Question: What is the smallest solvable example of the spherical-model exponents?

I keep meeting the list ν = 1/(d−2), γ = 2/(d−2), α = (d−4)/(d−2), β = 1/2, η = 0, δ = (d+2)/(d−2) for the spherical model in 2 < d < 4, with mean-field values above d = 4 and another list for couplings that decay as 1/R^(d+s). The lattice integrals hide the mechanism from me. Can I see these exponents with a few sites or modes, in closed form? And what should I compute to set the d = 3 values against measurements on a ferromagnet such as EuS?

Answer

No finite set of modes has a transition, so the smallest example is one uniform mode together with one band. In three dimensions a single arctangent solves that model and gives all six exponents. The general list then follows from the behaviour of one integral.

1. Model and conventions

Put a real variable Sᵢ on each of the N sites of a periodic lattice, with ferromagnetic couplings K and a field h ≥ 0:

H = ½ Σ K(Rᵢ − Rⱼ)(Sᵢ − Sⱼ)² − h Σ Sᵢ,

where the first sum counts each pair once. In orthonormal Fourier modes the first term is ½ Σ εₖ|Sₖ|², with εₖ = Σ K(R)(1 − cos k·R) summed over separations R. The uniform mode has ε = 0. Energies are measured in units of the largest εₖ, called J, and the temperature T in units of J/k_B.

Take the spherical constraint in its mean form, Σ⟨Sᵢ²⟩ = N, and impose it by adding ½ r Σ Sᵢ² to H and adjusting r > 0. Each mode is then Gaussian, and the magnetisation per site and the fluctuation of a mode are

m = h/r,   G(k) = T/(εₖ + r).   (1)

The constraint becomes

1 = m² + (T/N) Σ 1/(εₖ + r).   (2)

The field enters (2) as h², so the zero-field susceptibility of the disordered phase is χ = 1/r. Define the correlation length ξ as the inverse of the wave number at which G has fallen to half its long-wavelength value, that is, at which εₖ = r.

With τ = T/T_c − 1, the zero-field exponents are defined by χ ∝ τ^(−γ) and ξ ∝ τ^(−ν) above T_c, and by m ∝ (−τ)^β below it. The singular part of the heat capacity goes as τ^(−α), a finite jump counting as α = 0. At T_c, h ∝ m^δ, and in zero field G ∝ |k|^(η−2).

2. Why a few sites fail

Two sites with K = 1/2 have the modes ε = 0 and ε = 1. In zero field (2) reads 1 = (T/2)[1/r + 1/(1 + r)], a quadratic equation whose positive root is

r = [T − 1 + √(1 + T²)]/2.

This is positive and analytic at every T > 0, so χ has no singularity there.

The same holds for any finite N. The sum in (2) decreases with nonzero slope from infinity at r = 0, where the uniform mode makes it diverge, to zero at large r. There is therefore one positive root, analytic in T by the implicit function theorem. A transition needs infinitely many modes.

3. One mode and one band

For couplings of finite range and cubic symmetry, expanding the cosine gives εₖ ∝ k² at small k. For K ∝ 1/R^(d+s) with 0 < s < 2, the substitution y = |k|R turns the sum at small k into |k|^s times the d-dimensional integral of (1 − cos y₁)/|y|^(d+s), where y₁ is the component along k. That integral converges at small y because s < 2 and at large y because s > 0. Both cases are thus covered by εₖ ∝ |k|^s, with s = 2 standing for finite range.

The model keeps this power and nothing else. Replace the Brillouin zone by a ball of equal volume and radius Λ, write q = |k|/Λ, and set ε = q^s for 0 < q ≤ 1. The fraction of modes below energy ε is q^d = ε^p, where

p = d/s.

Take N → ∞ at fixed h > 0, and afterwards h → 0. At fixed h, (2) requires r ≥ h, so the sum becomes an integral:

1 = m² + T g(r),   g(r) = p ∫₀¹ ε^(p−1) dε/(ε + r).   (3)

For p ≤ 1, g(0) is infinite and r stays positive at every T > 0. For p > 1, g(0) = p/(p − 1) is finite, and the band can supply at most T g(0) to the constraint. This defines

T_c = 1/g(0) = (p − 1)/p.

Above T_c, (3) keeps r away from zero, so m = h/r vanishes with h. Below T_c, (3) keeps m away from zero, so r = h/m vanishes with h and the uniform mode carries the remainder:

m² = 1 − T/T_c.   (4)

Hence β = 1/2, whatever the form of g, provided g(0) is finite.

To get the other exponents, introduce

D(r) = 1 − g(r)/g(0) = (p − 1) r ∫₀¹ ε^(p−2) dε/(ε + r).   (5)

Equation (3) then becomes the equation of state

τ + m² = (1 + τ) D(r),   r = h/m.   (6)

In zero field each mode contributes εG/2 to the energy, so the energy per site is u = (T/2)[1 − r g(r)]. Above T_c we have T g = 1, and below it r = 0, so u = (T − r)/2 on both sides. The heat capacity per site, in units of k_B, is

c = (1 − dr/dT)/2,   (7)

which equals 1/2 throughout the ordered phase.

4. Three dimensions in closed form

For d = 3 and s = 2, p = 3/2 and T_c = 1/3. At this temperature the two-site model still has the finite susceptibility 2 + √10 = 5.16. With r = κ², the band integral is elementary:

g = 3 ∫₀¹ q² dq/(q² + κ²) = 3[1 − w(κ)],   w(κ) = κ arctan(1/κ).

So D = w. Since arctan(1/κ) = π/2 − arctan κ, the expansion at small κ is w = πκ/2 − κ² + O(κ⁴). Its first term is proportional to √r, and this square root produces the exponents.

Above T_c in zero field, (6) gives the solution with κ as parameter:

τ = w/(1 − w),   χ = 1/κ²,   ξ = 1/(Λκ).   (8)

The expression for ξ holds for κ ≤ 1, where the energy ε = r lies within the band. As τ → 0, κ ≈ 2τ/π, and therefore

χ ≈ π²/(4τ²),   ξ ≈ π/(2Λτ),

which means γ = 2 and ν = 1.

At T_c in zero field r = 0 and G = T_c/q², so η = 0. At T_c in a field, (6) gives m² = w, while h = κ²m. For small κ this yields

h ≈ (4/π²) m⁵,

so δ = 5.

For the heat capacity use T = T_c/(1 − w) in (7). With w′ = arctan(1/κ) − κ/(1 + κ²), the result is

c = 1/2 − 3κ(1 − w)²/w′ ≈ 1/2 − 12τ/π².   (9)

The heat capacity is continuous at T_c and has a kink there, so α = −1.

5. The general statement

For 1 < p < 2, substitute ε = rx in (5):

D = (p − 1) r^(p−1) ∫ x^(p−2) dx/(1 + x),   with x from 0 to 1/r.

Extended to infinity, this is Euler's beta integral, equal to π/sin[π(p − 1)]. On the added stretch the integrand is less than x^(p−3), so the extension changes D by less than (p − 1)r/(2 − p), which vanishes faster than r^(p−1). For p > 2 no rescaling is needed, because the integral in (5) converges at r = 0. In both cases D ≈ B r^λ at small r, with

λ = p − 1 and B = (p − 1)π/sin[π(p − 1)] for 1 < p < 2,

λ = 1 and B = (p − 1)/(p − 2) for p > 2.

The same steps applied to dD/dr show that this power law may be differentiated. Setting p = 3/2 gives B = π/2, the coefficient found from the arctangent.

Near the critical point (6) now reads

h ≈ m [(τ + m²)/B]^(1/λ).   (10)

Letting m → 0 gives γ = 1/λ, and setting τ = 0 gives δ = 1 + 2γ. Since r ∝ τ^γ, equation (7) gives α = 1 − γ. The definition of ξ gives Λξ = r^(−1/s), so ν = γ/s. Finally G = T_c/q^s at the critical point, so η = 2 − s. Inserting p = d/s:

      s < d < 2s       s = 2, 2 < d < 4    d = 3, s = 2    d > 2s
α     (d−2s)/(d−s)     (d−4)/(d−2)         −1              0
β     1/2              1/2                 1/2             1/2
γ     s/(d−s)          2/(d−2)             2               1
δ     (d+s)/(d−s)      (d+2)/(d−2)         5               3
ν     1/(d−s)          1/(d−2)             1               1/s
η     2−s              0                   0               2−s

The second column is your list, and the third agrees with section 4. For s = 2 the last column gives the mean-field values for d > 4. The hyperscaling relation dν = 2 − α holds for s < d < 2s and fails for d > 2s, where dν = d/s exceeds 2.

The sharp cut-off does not affect this table. In any band whose density of modes goes as ε^(p−1) at the bottom, the modes above a fixed energy ε₁ contribute at most r/ε₁² to g(0) − g(r). For p < 2 this vanishes faster than r^(p−1), and for p > 2 it adds to a term that is already linear. The shape of the band can change T_c and B, but it leaves λ unchanged.

Three more cases have closed forms:

• For d = 5 and s = 2, D = 3κ²(1 − w) ≈ 3r and T_c = 3/5. Then γ = 1, and (7) shows c jumping from 1/2 to 2/9 as T rises through T_c.

• On the boundary d = 2s, D = r ln(1 + 1/r). The logarithm prevents a pure power law, which is why the inequalities in the table are strict.

• A chain with d = 1 and s = 2/3 has p = 3/2, so it shares the function w and the values γ = 2, δ = 5 and α = −1 with section 4. Its spatial exponents differ: ν = 3 and η = 4/3.

As a numerical check, evaluate (5) by quadrature at r = 1 × 10⁻⁹ and at twice that value, convert to τ = D/(1 − D), and take the slope of −ln χ against ln τ:

d    s      slope from (5)    γ from the table
3    2      1.9999            2
3    9/5    1.5007            3/2
5    2      1.0000            1

6. Numbers on the scale of EuS

EuS has the rock-salt structure with a = 5.97 Å at room temperature (compiled value, Sci. Rep.) and a Curie temperature of 16.6 K (compiled value, arXiv:1003.2039). Assume one model variable per Eu site, so four per cubic cell, and assume the band ε = q². Equating the volumes of ball and zone, and matching T_c, gives

Λ = (24π²)^(1/3)/a = 10.4 nm⁻¹,   J = 3k_B T_c = 4.29 meV.

Close to T_c the correlation length is then ξ ≈ ξ₀/τ, with ξ₀ = π/(2Λ) = 0.152 nm. The two data fix the units of length and energy. No measured exponent enters, so the numbers below belong to the model and are not properties of EuS.

A measurement at finite τ should be compared with the local slope γ_eff = −d ln χ/d ln τ. From (8),

γ_eff = 2w(1 − w)/(κw′) ≈ 2 − 2(1 − 4/π²)τ,   (11)

where the last form is the expansion to first order in τ. Solving (8) for κ and using the full expressions in (9) and (11) gives, with χ in units of 1/J and c in units of k_B:

τ = 0.001:  T − T_c = 0.0166 K,  χ = 2.47 × 10⁶,  ξ = 152 nm,  c = 0.499,  γ_eff = 1.999

τ = 0.01:  T − T_c = 0.166 K,  χ = 2.50 × 10⁴,  ξ = 15.2 nm,  c = 0.488,  γ_eff = 1.988

τ = 0.1:  T − T_c = 1.66 K,  χ = 276,  ξ = 1.60 nm,  c = 0.397,  γ_eff = 1.893

τ = 1:  T − T_c = 16.6 K,  χ = 5.43,  ξ = 0.225 nm,  c = 0.099,  γ_eff = 1.451

For data taken between τ = 0.01 and τ = 0.1, the number to set against a measured γ is the model's slope between those end points, 1.956. This lies 2.2 percent below the limiting value 2. Because χ = (Λξ)² throughout this window, the corresponding number for ν is half as large, 0.978.

A plateau at small τ is all that shows of the exponent γ = 2 when the local slope (11), for d = 3 and s = 2, is plotted against τ on a logarithmic axis. Across the marked window the slope falls from 1.988 to 1.893, and the first-order form still follows it closely. Beyond the window that form drops too fast, reaching 0.81 at τ = 1, where the full expression gives 1.45.

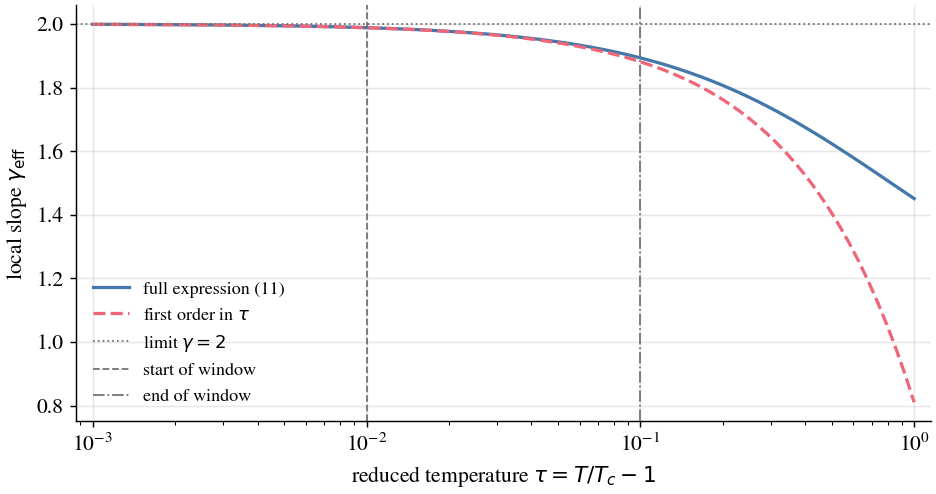

The magnetisation needs no such correction. Equation (4) holds at every temperature below T_c and for every band with finite g(0), so the slope of ln m against ln(−τ) is 1/2 in any window. If a measured slope for EuS differs from 1/2 by more than its uncertainty, no choice of window or of couplings can reconcile the spherical model with it.